# Appendix: Effective nitrogen fugacity of partly decomposed ammonia

## Statement and conventions

Pure ammonia enters the nitrogen line of a hydride reactor for GaN. At temperature $T$ and total pressure $P$ a fraction $a$ of it, $0<a<1$, has decomposed by

$$\mathrm{NH_3}\rightleftharpoons\tfrac12\,\mathrm{N_2}+\tfrac32\,\mathrm{H_2}. \tag{1}$$

The gas contains NH₃, N₂ and H₂, has not yet met the chlorides of the gallium line, and has uniform composition and temperature. The effective nitrogen fugacity $f$ is the fugacity of N₂ that would be in equilibrium with the NH₃ and H₂ present at this stage of decomposition. The claim is

$$\boxed{\,f=\frac{8K^2(1-a)^2(1+a)}{27\,a^3P}\,},\qquad K=\left(\frac{p_{\mathrm{N_2}}^{1/2}\,p_{\mathrm{H_2}}^{3/2}}{p_{\mathrm{NH_3}}}\right)_{\text{equilibrium}}. \tag{2}$$

The constant $K$ belongs to reaction (1) as written, for one mole of NH₃. It has the dimension of a pressure, since $\tfrac12+\tfrac32-1=1$, so $K^2/P$ is a pressure as well.

The gas is an ideal mixture. With the standard pressure $p^\circ=1$ bar, each species $i$ has the chemical potential

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}. \tag{3}$$

The fugacity of an N₂ phase, ideal or not, is defined by

$$\mu_{\mathrm{N_2}}=\mu^\circ_{\mathrm{N_2}}(T)+RT\ln\frac{f}{p^\circ}. \tag{4}$$

Thus $f$ expresses a chemical potential. It is neither the partial pressure of N₂ in the reactor nor, for a nonideal N₂ phase, the mechanical pressure of that phase.

Two derivations follow. The first reads $f$ from the slope of the Gibbs energy of a closed charge of gas. The second finds $f$ from the balance of elementary steps on a surface and uses no Gibbs energy.

## First derivation: slope of the Gibbs energy

### Gibbs energy of the charge

Let the charge contain $n_0$ moles of NH₃ before decomposition. At decomposed fraction $a$ the amounts are

$$n_{\mathrm{NH_3}}=n_0(1-a),\qquad n_{\mathrm{N_2}}=\tfrac12n_0a,\qquad n_{\mathrm{H_2}}=\tfrac32n_0a, \tag{5}$$

and their sum is $n_0(1+a)$. Multiplying each mole fraction by $P$ gives

$$p_{\mathrm{NH_3}}=\frac{1-a}{1+a}P,\qquad p_{\mathrm{N_2}}=\frac{a}{2(1+a)}P,\qquad p_{\mathrm{H_2}}=\frac{3a}{2(1+a)}P. \tag{6}$$

The Gibbs energy is $G=\sum_i n_i\mu_i$. With (3), (5) and (6),

$$\frac{G(a)}{n_0}=\mu^\circ_{\mathrm{NH_3}}+a\,\Delta G^\circ+RT\,g(a), \tag{7}$$

where $\Delta G^\circ=\tfrac12\mu^\circ_{\mathrm{N_2}}+\tfrac32\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{NH_3}}$ and

$$g(a)=(1+a)\ln\frac{P}{p^\circ}+(1-a)\ln(1-a)+\frac a2\ln\frac a2+\frac{3a}2\ln\frac{3a}2-(1+a)\ln(1+a). \tag{8}$$

The last term collects the denominators $1+a$ of all three mole fractions.

### Its slope and its minimum

Differentiation of (8) at constant $T$ and $P$ produces the constants $-1+\tfrac12+\tfrac32-1=0$. The logarithms that remain are

$$g'(a)=\ln\frac P{p^\circ}-\ln(1-a)+\frac12\ln\frac a2+\frac32\ln\frac{3a}2-\ln(1+a).$$

Because $(1/2)^{1/2}(3/2)^{3/2}=3\sqrt3/4$, this is

$$g'(a)=\ln\frac{Q(a)}{p^\circ},\qquad Q(a)=\frac{3\sqrt3}{4}\,\frac{a^2P}{1-a^2}. \tag{9}$$

Insertion of (6) shows that $Q$ equals the quotient $p_{\mathrm{N_2}}^{1/2}p_{\mathrm{H_2}}^{3/2}/p_{\mathrm{NH_3}}$ of the actual gas.

The second derivative is

$$g''(a)=\frac2a+\frac{2a}{1-a^2}=\frac{2}{a(1-a^2)}>0.$$

The curve $G(a)$ is therefore convex. Its slope runs from $-\infty$ at $a\to0$ to $+\infty$ at $a\to1$, so it has one minimum, at a fraction $a_{\mathrm e}$. This minimum is the equilibrium of the closed charge. There the quotient $Q$ has the value $K$ by definition, and the vanishing slope gives

$$\Delta G^\circ=-RT\ln\frac K{p^\circ}. \tag{10}$$

At any other fraction the slope is then

$$\frac1{n_0}\frac{dG}{da}=RT\ln\frac{Q(a)}K. \tag{11}$$

### From the slope to the fugacity

Now connect the gas to a separate N₂ reservoir of fugacity $f$. Each part stays at temperature $T$ and at its own constant pressure. Let an amount $d\xi$ of NH₃ decompose such that the H₂ stays in the gas while the N₂ enters the reservoir. The sum of the Gibbs energies changes by

$$dG_{\mathrm{sum}}=\left[\tfrac12\mu_{\mathrm{N_2}}(f)+\tfrac32\mu_{\mathrm{H_2}}-\mu_{\mathrm{NH_3}}\right]d\xi .$$

Equilibrium between the reservoir and the NH₃ and H₂ present requires the bracket to vanish:

$$\mu_{\mathrm{NH_3}}-\tfrac32\mu_{\mathrm{H_2}}=\tfrac12\mu_{\mathrm{N_2}}(f). \tag{12}$$

In the closed charge the N₂ stays in the gas instead. With $d\xi=n_0\,da$, its slope is

$$\frac1{n_0}\frac{dG}{da}=\tfrac12\mu_{\mathrm{N_2}}(p_{\mathrm{N_2}})+\tfrac32\mu_{\mathrm{H_2}}-\mu_{\mathrm{NH_3}}
=\tfrac12\left[\mu_{\mathrm{N_2}}(p_{\mathrm{N_2}})-\mu_{\mathrm{N_2}}(f)\right]
=\frac{RT}2\ln\frac{p_{\mathrm{N_2}}}f, \tag{13}$$

where the second step used (12). The slope thus measures how far the N₂ in the gas is from equilibrium with its own NH₃ and H₂. Equating (11) and (13) gives

$$f=p_{\mathrm{N_2}}\left(\frac K{Q(a)}\right)^2. \tag{14}$$

From (9),

$$\left(\frac KQ\right)^2=\frac{16K^2(1-a^2)^2}{27a^4P^2}.$$

Multiplication by $p_{\mathrm{N_2}}=aP/[2(1+a)]$ and use of $(1-a^2)^2=(1-a)^2(1+a)^2$ yields

$$f=\frac{8K^2(1-a)^2(1+a)}{27a^3P},$$

which is (2).

## Second derivation: balance of surface steps

### The steps

Consider a surface with one kind of site. An asterisk alone denotes a free site, and an asterisk after a formula denotes an adsorbed species. The model has six reversible steps:

1. $\mathrm{NH_3}+{*}\rightleftharpoons\mathrm{NH_3^*}$
2. $\mathrm{NH_3^*}+{*}\rightleftharpoons\mathrm{NH_2^*}+\mathrm{H^*}$
3. $\mathrm{NH_2^*}+{*}\rightleftharpoons\mathrm{NH^*}+\mathrm{H^*}$
4. $\mathrm{NH^*}+{*}\rightleftharpoons\mathrm{N^*}+\mathrm{H^*}$
5. $2\,\mathrm{H^*}\rightleftharpoons\mathrm{H_2}+2\,{*}$
6. $2\,\mathrm{N^*}\rightleftharpoons\mathrm{N_2}+2\,{*}$

Each direction obeys the law of mass action in coverages and gas pressures, with rate constants that depend on temperature alone. Let $r_j$ be the net forward rate of step $j$ per unit area, and let $\kappa_j$ be the ratio of its forward to its backward rate constant. The solid neither grows nor dissolves, so these steps are the sources and sinks of every adsorbed species.

The surface is exposed to the NH₃ and H₂ of the partly decomposed gas and, in step 6, to ideal N₂ at an adjustable pressure $z$. For an ideal gas the fugacity equals the pressure. The value of $z$ at which the steady surface neither releases nor takes up N₂ is therefore the required $f$.

### Zero exchange of nitrogen balances every step

In the steady state the coverages of NH₃\*, NH₂\*, NH\*, N\* and H\* are constant. In this order,

$$r_1=r_2,\qquad r_2=r_3,\qquad r_3=r_4,\qquad r_4=2r_6,\qquad r_2+r_3+r_4=2r_5. \tag{15}$$

If $r_6=0$, the fourth equation gives $r_4=0$. The first three then give $r_1=r_2=r_3=0$, and the last gives $r_5=0$. Zero net exchange of N₂ thus balances each step separately.

Let $y_X$ be the coverage of species $X$ divided by the coverage of free sites. The six balances become

$$y_{\mathrm{NH_3}}=\kappa_1p_{\mathrm{NH_3}},\qquad
y_{\mathrm{NH_2}}y_{\mathrm H}=\kappa_2y_{\mathrm{NH_3}},\qquad
y_{\mathrm{NH}}y_{\mathrm H}=\kappa_3y_{\mathrm{NH_2}},$$

$$y_{\mathrm N}y_{\mathrm H}=\kappa_4y_{\mathrm{NH}},\qquad
p_{\mathrm{H_2}}=\kappa_5y_{\mathrm H}^2,\qquad
f=\kappa_6y_{\mathrm N}^2. \tag{16}$$

Multiplying the first four equations removes the intermediate species:

$$y_{\mathrm N}y_{\mathrm H}^3=\kappa_1\kappa_2\kappa_3\kappa_4\,p_{\mathrm{NH_3}}.$$

The fifth equation gives $y_{\mathrm H}^3=(p_{\mathrm{H_2}}/\kappa_5)^{3/2}$. The sixth then leads to

$$f=C^2\,\frac{p_{\mathrm{NH_3}}^2}{p_{\mathrm{H_2}}^3},\qquad C=\kappa_1\kappa_2\kappa_3\kappa_4\,\kappa_5^{3/2}\kappa_6^{1/2}. \tag{17}$$

### The constant is the equilibrium constant

Expose the same surface at the same temperature to a gas in which reaction (1) has reached equilibrium. There is then no net exchange of N₂, so (17) holds with the actual $p_{\mathrm{N_2}}$ in place of $f$:

$$C=\left(\frac{p_{\mathrm{N_2}}^{1/2}p_{\mathrm{H_2}}^{3/2}}{p_{\mathrm{NH_3}}}\right)_{\text{equilibrium}}=K. \tag{18}$$

The separate rate constants have dropped out.

### Pressures from the conservation of atoms

Let $s=p_{\mathrm{NH_3}}+2p_{\mathrm{N_2}}$, which is proportional to the number of nitrogen atoms per volume. A fraction $a$ of these atoms is in N₂, so

$$p_{\mathrm{NH_3}}=(1-a)s,\qquad p_{\mathrm{N_2}}=\tfrac12as.$$

The feed was pure ammonia, so there are three hydrogen atoms for each nitrogen atom:

$$3p_{\mathrm{NH_3}}+2p_{\mathrm{H_2}}=3s\quad\Longrightarrow\quad p_{\mathrm{H_2}}=\tfrac32as.$$

Equation (17) with $C=K$ becomes

$$f=K^2\,\frac{(1-a)^2s^2}{(3as/2)^3}=\frac{8K^2(1-a)^2}{27a^3s}. \tag{19}$$

The three partial pressures add up to $P=s(1-a+\tfrac12a+\tfrac32a)=s(1+a)$. Substituting $s=P/(1+a)$ into (19) gives (2) again.

## Consequences

**Equilibrium fraction.** Setting $Q(a_{\mathrm e})=K$ in (9) gives

$$a_{\mathrm e}=\left(1+\frac{3\sqrt3\,P}{4K}\right)^{-1/2}. \tag{20}$$

By (14), $f$ equals the actual partial pressure of N₂ at $a=a_{\mathrm e}$, exceeds it for $a<a_{\mathrm e}$ and lies below it for $a>a_{\mathrm e}$.

**Dependence on decomposition.** At constant $T$ and $P$,

$$\frac{d\ln f}{d\ln a}=-3-\frac{2a}{1-a}+\frac a{1+a}=-\frac{3+a}{1-a^2}. \tag{21}$$

This is negative for $0<a<1$, so every further decomposition lowers $f$. For $a\to0$ the slope tends to $-3$. That power comes from the three halves of H₂ in reaction (1), doubled because N₂ contains two nitrogen atoms.

**Dilution.** Let argon be added as a process gas with partial pressure $p_{\mathrm{Ar}}$. It changes neither count of atoms, and $s=(P-p_{\mathrm{Ar}})/(1+a)$. Equation (19) then gives (2) with $P$ replaced by $P-p_{\mathrm{Ar}}$. At fixed $a$ and fixed total pressure, dilution raises $f$.

## Numbers for a model of the GaN reactor

Take $T=$ 1320 K, $P=$ 1 bar and an assumed equilibrium constant $K=$ 9000 bar. The numbers below are those of this model. The last column of the table is the chemical potential of one nitrogen atom relative to half an N₂ molecule at the standard pressure,

$$\Delta\mu_{\mathrm N}=\tfrac12k_{\mathrm B}T\ln\frac f{p^\circ}.$$

| $a$ | $p_{\mathrm{NH_3}}$ (bar) | $p_{\mathrm{H_2}}$ (bar) | $p_{\mathrm{N_2}}$ (bar) | $f$ (bar) | $\Delta\mu_{\mathrm N}$ (eV) |
|---|---|---|---|---|---|
| 0.03 | 0.942 | 0.0437 | 0.0146 | 8.61 × 10¹¹ | 1.56 |
| 0.3 | 0.538 | 0.346 | 0.115 | 5.66 × 10⁸ | 1.15 |
| 0.9 | 0.0526 | 0.711 | 0.237 | 6.26 × 10⁵ | 0.759 |

Equation (20) gives $1-a_{\mathrm e}=$ 7.22 × 10⁻⁵. All three gases in the table are therefore less decomposed than at equilibrium, and $f$ exceeds $p_{\mathrm{N_2}}$ in each.

The fugacity also decides whether the gas can nitride a metal. Let pure liquid gallium and pure stoichiometric GaN, both at pressure $P$, coexist at a nitrogen fugacity $f^*$. Then $\mu_{\mathrm{GaN}}=\mu_{\mathrm{Ga}}+\tfrac12\mu_{\mathrm{N_2}}(f^*)$. Converting one gallium atom with nitrogen from the NH₃ and H₂ present changes the Gibbs energy by

$$\Delta g=-\tfrac12k_{\mathrm B}T\ln\frac f{f^*}. \tag{22}$$

Conversion is downhill if $f>f^*$. For an assumed $f^*=$ 10000 bar, the first gas of the table gives $\Delta g=$ −1.04 eV per gallium atom. The sign changes at the fraction $a^*$ that satisfies

$$\frac{(1-a^*)^2(1+a^*)}{a^{*3}}=\frac{27Pf^*}{8K^2}. \tag{23}$$

By (21) the left side falls steadily from $\infty$ to 0, so there is one solution. It is $a^*=$ 0.986 in this model, below $a_{\mathrm e}$. Between $a^*$ and $a_{\mathrm e}$ the ammonia is still out of equilibrium with its products, yet it can no longer convert liquid gallium to the nitride.

$1-a$, the fraction of the ammonia not yet decomposed, is varied in the figure at fixed $T=$ 1320 K, $P=$ 1 bar and $K=$ 9000 bar, and the curves show $f$ and the actual $p_{\mathrm{N_2}}$. Decomposition proceeds from right to left: $f$ first falls through $f^*=$ 10000 bar at $a^*$ and meets $p_{\mathrm{N_2}}$ only at $a_{\mathrm e}$. Between the two vertical lines $f$ lies below $f^*$ but still above $p_{\mathrm{N_2}}$.

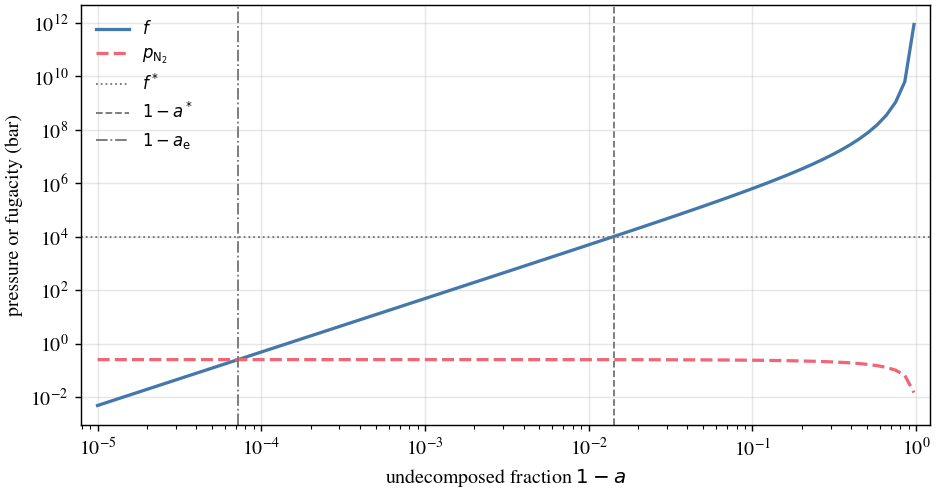

## What each route assumes

**Both routes** assume an ideal mixture of NH₃, N₂ and H₂, uniform temperature and composition, and a feed of pure ammonia whose nitrogen and hydrogen all remain in these three gases. The last premise fixes the pressures (6). If H₂ is added or removed separately, (2) no longer follows, while the relation $f=K^2p_{\mathrm{NH_3}}^2/p_{\mathrm{H_2}}^3$ still does. Both routes need $K$ at the temperature at which $f$ is wanted.

**The Gibbs energy route** assumes that the gas has a well-defined Gibbs energy at every fraction $a$, although reaction (1) has not reached equilibrium. The reaction must therefore be slow enough for the composition to count as fixed. The reservoir of N₂ need not be ideal, because definition (4) alone enters. No mechanism and no surface are required.

**The surface route** assumes the six steps, mass action with rate constants independent of coverage, a steady state, and no net uptake of nitrogen by the solid. The independence of coverage is needed in (18), where constants from one gas composition are used at another. The N₂ at pressure $z$ is taken as ideal.

The surface route also shows what happens when step 6 is open to the actual N₂ and $p_{\mathrm{N_2}}<f$. Define the nitrogen fugacity of the surface as $z_{\mathrm s}=\kappa_6y_{\mathrm N}^2$.

- Suppose $z_{\mathrm s}\le p_{\mathrm{N_2}}$. Then $r_6\le0$, and by (15) no other step has a positive net rate. The first five balances in (16) turn into inequalities that combine to $z_{\mathrm s}\ge f$. This contradicts $p_{\mathrm{N_2}}<f$.
- Hence $z_{\mathrm s}>p_{\mathrm{N_2}}$ and $r_6>0$, and by (15) all steps run forward. The same inequalities, now reversed, combine to $z_{\mathrm s}<f$.

The result is

$$p_{\mathrm{N_2}}<z_{\mathrm s}<f. \tag{24}$$

For a surface that loses nitrogen as N₂, equation (2) is therefore an upper bound on the nitrogen fugacity. The surface attains the value (2) when its net exchange of N₂ vanishes.